\section*{Relaxation modulus and creep compliance of an underfill epoxy}

\subsection*{Question (30 marks)}

An underfill epoxy is held at a constant temperature inside its glass transition. It is modelled as a linear viscoelastic material under uniaxial stress, with properties that do not change with age. The relaxation modulus $E(t)$ is the stress at time $t$ divided by the height of a strain step applied at time zero. The creep compliance $D(t)$ is the strain at time $t$ divided by the height of a stress step applied at time zero. The material is free of stress and strain before time zero.

For $t>0$ both functions are continuous and non-negative, $E$ does not increase, and $D$ does not decrease. The modulus may diverge at $t=0$, but its integral from $0$ to any finite $t$ is finite.

\begin{enumerate}
\item[(a)] Derive the convolution identity that links $E$ and $D$.
\item[(b)] Use Laplace transforms to prove $E(t)D(t)\le 1$. Then find the product for the power law
\begin{equation}
E(t)=E_1\left(\frac{t}{t_1}\right)^{-n}=A\,t^{-n},\qquad A=E_1t_1^{\,n},\qquad 0<n<1 .
\label{eq:power}
\end{equation}
\item[(c)] Derive both results again in the time domain, without a transform and without identities for the gamma function.
\item[(d)] State what each route assumes.
\item[(e)] Take the assumed parameters $n=$ 0.5, $E_1=$ 200~MPa and $t_1=$ 1~s. A constant stress of 0.5~MPa acts for 100~s. Find the creep strain and compare it with the stress divided by $E(t)$. Then find how the product changes when $n$ moves away from one half.
\end{enumerate}

\subsection*{(a) The convolution identity (5 marks)}

Let the strain history be $\varepsilon(t)$, with $\varepsilon=0$ before time zero. By linear superposition, a strain increment $d\varepsilon(s)$ applied at time $s$ contributes the stress $E(t'-s)\,d\varepsilon(s)$ at every later time $t'$. The time integral of this contribution up to $t$ is $M(t-s)\,d\varepsilon(s)$, where
\begin{equation}
M(t)=\int_0^t E(u)\,du ,\qquad M(0)=0 .
\end{equation}
The function $M$ is finite and continuous even when $E$ diverges at zero. Summing over all increments, including a possible jump at time zero, gives
\begin{equation}
\int_0^t\sigma(t')\,dt'=\int_{0^-}^{t}M(t-s)\,d\varepsilon(s).
\end{equation}
Integrate the right side by parts. The boundary term at $s=t$ vanishes because $M(0)=0$, and the term at $s=0^-$ vanishes because the material is then unstrained. Since the derivative of $M(t-s)$ with respect to $s$ is $-E(t-s)$, what remains is
\begin{equation}
\int_0^t\sigma(t')\,dt'=\int_0^tE(t-s)\,\varepsilon(s)\,ds .
\label{eq:impulse}
\end{equation}
Now apply a stress step of height $\sigma_0$ at time zero. The stress integral is $\sigma_0t$, and the strain is $\varepsilon(s)=\sigma_0D(s)$ by the definition of the compliance. Division by $\sigma_0$ yields
\begin{equation}
\boxed{\;\int_0^tE(t-s)\,D(s)\,ds=t,\qquad t>0 .\;}
\label{eq:conv}
\end{equation}
Both sides have the dimension of time, because $ED$ is a pure number.

\subsection*{(b) First derivation: Laplace transforms (9 marks)}

\paragraph{Transformed identity.}
Define, for real $p$ large enough that the integrals converge,
\begin{equation}
\bar f(p)=\int_0^\infty f(t)\,e^{-pt}\,dt .
\end{equation}
The transform of a convolution is the product of the transforms, and the transform of $t$ is $1/p^2$. Equation \eqref{eq:conv} therefore becomes
\begin{equation}
\bar E(p)\,\bar D(p)=\frac{1}{p^2}.
\label{eq:lap}
\end{equation}

\paragraph{The bound.}
Let $D_0$ be the limit of $D(t)$ as $t$ falls to zero. In this route the compliance is taken to be the integral of its rate:
\begin{equation}
D(t)=D_0+\int_0^tD'(s)\,ds,\qquad D_0\ge0,\quad D'\ge0 .
\label{eq:rate}
\end{equation}
Its transform satisfies $p\bar D=D_0+\overline{D'}$. Multiplying \eqref{eq:lap} by $p$ and inserting this expression gives
\begin{equation}
D_0\,\bar E(p)+\bar E(p)\,\overline{D'}(p)=\frac1p .
\end{equation}
The right side is the transform of the constant 1. Two functions with the same transform agree for almost every $t$, so
\begin{equation}
D_0E(t)+\int_0^tE(t-s)\,D'(s)\,ds=1 .
\label{eq:unit}
\end{equation}
This states that the stress produced by the creep strain stays equal to the applied step. For $0<s<t$ the elapsed time $t-s$ is shorter than $t$, so $E(t-s)\ge E(t)$. Since $D'\ge0$, replacing $E(t-s)$ by $E(t)$ cannot raise the left side:
\begin{equation}
1\ge E(t)\left[D_0+\int_0^tD'(s)\,ds\right]=E(t)D(t).
\end{equation}
The inequality holds for almost every $t$, and the continuity of $E$ and $D$ extends it to every $t>0$:
\begin{equation}
\boxed{\;E(t)\,D(t)\le1 .\;}
\label{eq:bound}
\end{equation}

\paragraph{The power law.}
With the substitution $x=pt$, the transform of \eqref{eq:power} is
\begin{equation}
\bar E(p)=A\int_0^\infty t^{-n}e^{-pt}\,dt
=A\,p^{\,n-1}\int_0^\infty x^{-n}e^{-x}\,dx
=A\,\Gamma(1-n)\,p^{\,n-1}.
\end{equation}
The integral converges at its lower limit because $n<1$. Equation \eqref{eq:lap} then fixes the transform of the compliance:
\begin{equation}
\bar D(p)=\frac{p^{-n-1}}{A\,\Gamma(1-n)} .
\end{equation}
The same substitution shows that $t^n$ has the transform $\Gamma(1+n)\,p^{-n-1}$. By uniqueness of the transform,
\begin{equation}
D(t)=\frac{t^n}{A\,\Gamma(1-n)\,\Gamma(1+n)} .
\end{equation}
Multiplication by $E(t)=At^{-n}$ removes both $A$ and the time. The recurrence $\Gamma(1+n)=n\Gamma(n)$ and Euler's reflection formula $\Gamma(n)\Gamma(1-n)=\pi/\sin(n\pi)$, valid for $0<n<1$, give
\begin{equation}
\boxed{\;E(t)D(t)=\frac{1}{\Gamma(1-n)\Gamma(1+n)}=\frac{\sin(n\pi)}{n\pi} .\;}
\label{eq:result}
\end{equation}

\subsection*{(c) Second derivation: the time domain (9 marks)}

\paragraph{The bound.}
Put $u=t-s$ in \eqref{eq:conv}, so that the integrand becomes $E(u)D(t-u)$. Write the identity at time $t+h$ with $h>0$, and subtract the identity at time $t$:
\begin{equation}
h=\int_0^tE(u)\bigl[D(t+h-u)-D(t-u)\bigr]du
+\int_t^{t+h}E(u)\,D(t+h-u)\,du .
\label{eq:diff}
\end{equation}
The bracket is non-negative because $D$ does not decrease. The factor $D(t+h-u)$ in the second integral is also non-negative. Throughout both ranges $u\le t+h$, hence $E(u)\ge E(t+h)$. Replacing $E(u)$ by $E(t+h)$ therefore cannot raise the right side:
\begin{equation}
h\ge E(t+h)\left[\int_0^{t+h}D(v)\,dv-\int_0^tD(v)\,dv\right]
=E(t+h)\int_t^{t+h}D(v)\,dv .
\end{equation}
On the last interval $D(v)\ge D(t)$, so the integral is at least $hD(t)$. Division by $h$ leaves
\begin{equation}
E(t+h)\,D(t)\le1 .
\end{equation}
Let $h$ fall to zero. Continuity of $E$ gives $E(t)D(t)\le1$, which is \eqref{eq:bound}.

\paragraph{An auxiliary integral.}
The power law needs the value of
\begin{equation}
J=\int_0^\infty\frac{x^{n-1}}{1+x}\,dx,\qquad 0<n<1 .
\end{equation}
Consider $z^{n-1}/(1+z)$ in the complex plane, cut along the positive real axis, with $0<\arg z<2\pi$. Integrate outward along the upper side of the cut, anticlockwise around a large circle of radius $R$, inward along the lower side, and clockwise around a small circle of radius $r$. The large circle contributes at most $2\pi R^{n}/(R-1)$, which vanishes as $R\to\infty$ because $n<1$. The small circle contributes at most $2\pi r^{n}/(1-r)$, which vanishes as $r\to0$ because $n>0$.

The upper side gives $J$. On the lower side the power carries the extra factor $e^{2\pi i(n-1)}=e^{2\pi in}$, and the direction is reversed, so that side gives $-e^{2\pi in}J$. The enclosed pole is at $z=-1=e^{i\pi}$, with residue $e^{i\pi(n-1)}=-e^{i\pi n}$. The residue theorem states
\begin{equation}
\left(1-e^{2\pi in}\right)J=-2\pi i\,e^{i\pi n}.
\end{equation}
Division by $e^{i\pi n}$ turns the left side into $-2i\sin(n\pi)J$, and hence
\begin{equation}
J=\frac{\pi}{\sin(n\pi)} .
\label{eq:J}
\end{equation}

\paragraph{Solving for the compliance.}
Insert \eqref{eq:power} in \eqref{eq:conv} at time $\tau$, multiply by $(t-\tau)^{n-1}$, and integrate over $\tau$ from $0$ to $t$. All factors are non-negative, so Tonelli's theorem allows the order of integration to be exchanged:
\begin{equation}
A\int_0^tD(s)\left[\int_s^t(t-\tau)^{n-1}(\tau-s)^{-n}\,d\tau\right]ds
=\int_0^t(t-\tau)^{n-1}\tau\,d\tau .
\label{eq:abel}
\end{equation}
In the inner integral substitute $x=(t-\tau)/(\tau-s)$. Then
\begin{equation}
\tau-s=\frac{t-s}{1+x},\qquad t-\tau=\frac{(t-s)\,x}{1+x},\qquad
d\tau=-\frac{t-s}{(1+x)^2}\,dx .
\end{equation}
The powers of $t-s$ cancel, the powers of $1+x$ combine to $(1+x)^{-1}$, and the limits become $\infty$ and $0$. The reversed limits absorb the minus sign. The bracket is therefore $J$, for every $s$ between $0$ and $t$.

On the right side of \eqref{eq:abel}, put $u=t-\tau$:
\begin{equation}
\int_0^tu^{n-1}(t-u)\,du=\frac{t^{n+1}}{n}-\frac{t^{n+1}}{n+1}=\frac{t^{n+1}}{n(n+1)} .
\end{equation}
Thus
\begin{equation}
A\,J\int_0^tD(s)\,ds=\frac{t^{n+1}}{n(n+1)} .
\end{equation}
Since $D$ is continuous, differentiation with respect to $t$ is allowed and gives
\begin{equation}
D(t)=\frac{t^n}{n\,A\,J} .
\label{eq:D}
\end{equation}
Multiplication by $At^{-n}$ and use of \eqref{eq:J} yield
\begin{equation}
\boxed{\;E(t)D(t)=\frac{1}{nJ}=\frac{\sin(n\pi)}{n\pi} ,\;}
\end{equation}
in agreement with \eqref{eq:result}.

\paragraph{Substitution back.}
The steps above show that a solution must have the form \eqref{eq:D}. To show that this form is a solution, write $s^n=n\int_0^s(s-q)^{n-1}dq$ and exchange the order of integration:
\begin{equation}
\int_0^t(t-s)^{-n}s^n\,ds
=n\int_0^t\left[\int_q^t(t-s)^{-n}(s-q)^{n-1}\,ds\right]dq=nJt .
\end{equation}
The inner integral equals $J$ because the reflection $s\to t+q-s$ turns it into the bracket already evaluated. Multiplying by $A$ and by the coefficient $1/(nAJ)$ of the compliance returns $t$, as \eqref{eq:conv} requires.

\subsection*{(d) What each route assumes (3 marks)}

\paragraph{Both routes.}
Both start from \eqref{eq:conv}. They therefore share linear superposition, a response that depends on elapsed time alone, and a material at rest before time zero. Both proofs of the bound use a non-negative, non-increasing modulus and a non-negative, non-decreasing compliance. Both power-law results use $0<n<1$.

\paragraph{Laplace route.}
This route uses the identity at all positive times and assumes that the transforms of $E$ and $D$ exist for large enough $p$. Its proof of the bound also assumes \eqref{eq:rate}, so that the compliance is the integral of its rate. Its power-law result takes \eqref{eq:power} to hold for all $t>0$, and it relies on the uniqueness theorem for transforms and on Euler's reflection formula.

\paragraph{Time-domain route.}
This route needs no growth condition at long times. Its proof of the bound uses the identity up to $t+h$, with $h$ as small as desired, and needs no derivative of $D$. Its power-law result at time $t$ uses \eqref{eq:power} on the interval from $0$ to $t$, together with a continuous, non-negative compliance. It relies on Tonelli's theorem and the residue theorem.

\paragraph{Role of the power law.}
The bound does not need \eqref{eq:power}, whereas the sine formula does. A Maxwell element with modulus $E_0e^{-t/\tau_0}$ shows the difference. Its compliance is $(1+t/\tau_0)/E_0$, since
\begin{equation}
\int_0^te^{-(t-s)/\tau_0}\left(1+\frac{s}{\tau_0}\right)ds=t .
\end{equation}
The product is $(1+t/\tau_0)e^{-t/\tau_0}$. It obeys the bound because $e^x\ge1+x$, but it depends on time, while the power-law product does not.

\subsection*{(e) Evaluation for the model epoxy (4 marks)}

\paragraph{Creep strain.}
At 100~s the power law gives a modulus of 20~MPa. For $n=$ 0.5 the product is $2/\pi=$ 0.637, so the compliance is
\begin{equation}
D(t)=\frac{2}{\pi E(t)}=31.8\ \mathrm{GPa}^{-1} .
\end{equation}
The stress of 0.5~MPa produces a creep strain of 1.59\,\%. Dividing the stress by $E(t)$ instead gives 2.50\,\%, which is too large by the factor $\pi/2=$ 1.57. Conversely, taking $1/D(t)$ as the relaxation modulus overestimates the modulus by the same factor, because $1/D(t)=(\pi/2)E(t)$.

\paragraph{Exponents near one half.}
Let $P(n)=\sin(n\pi)/(n\pi)$. Its derivative is
\begin{equation}
P'(n)=\frac{\cos(n\pi)}{n}-\frac{\sin(n\pi)}{n^2\pi},\qquad
P'\!\left(\tfrac12\right)=-\frac4\pi .
\end{equation}
To first order about one half,
\begin{equation}
P(n)\approx\frac2\pi\left[1-2\left(n-\tfrac12\right)\right].
\label{eq:linear}
\end{equation}
A larger exponent therefore lowers the product. The two expressions compare as follows.

\begin{center}
\begin{tabular}{ccc}
$n$ & $\sin(n\pi)/(n\pi)$ & first order, \eqref{eq:linear}\\ \hline
0.45 & 0.6986 & 0.7003\\
0.5 & 0.6366 & 0.6366\\
0.55 & 0.5716 & 0.5730
\end{tabular}
\end{center}

At all three exponents the first-order value lies within one per cent of the full expression. As $n\to0$ the full expression tends to 1, the elastic value, for which compliance and modulus are reciprocals.

The first-order line crosses the bound $ED=1$ at $n=$ 0.215 and lies above it for smaller exponents, while the full expression stays below the bound. Both are plotted here against the exponent $n$ for the power-law modulus; the product does not depend on $E_1$, $t_1$ or the time. The line touches the full curve at one half and separates from it most strongly towards small $n$.

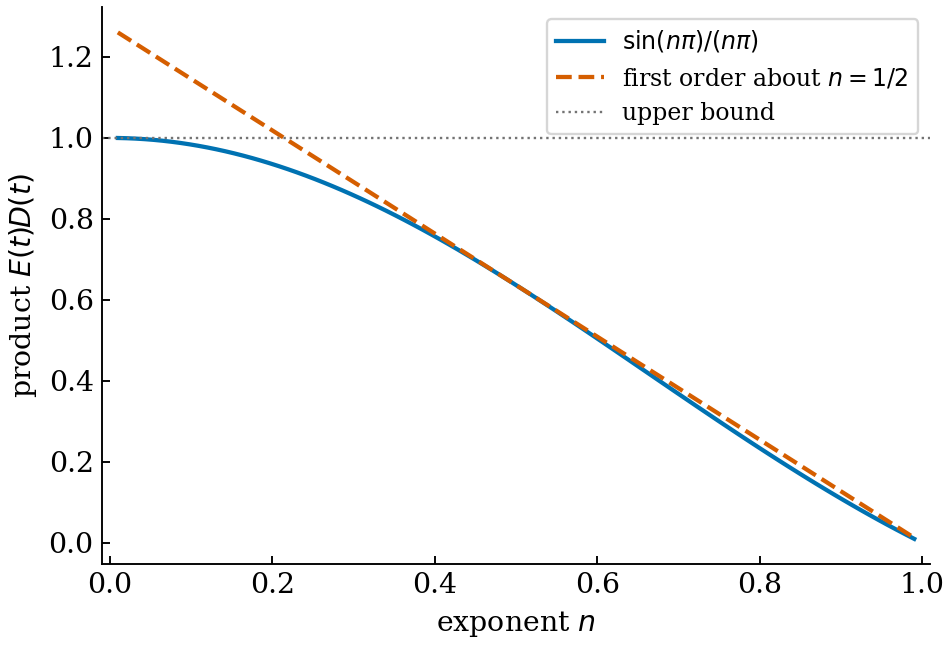

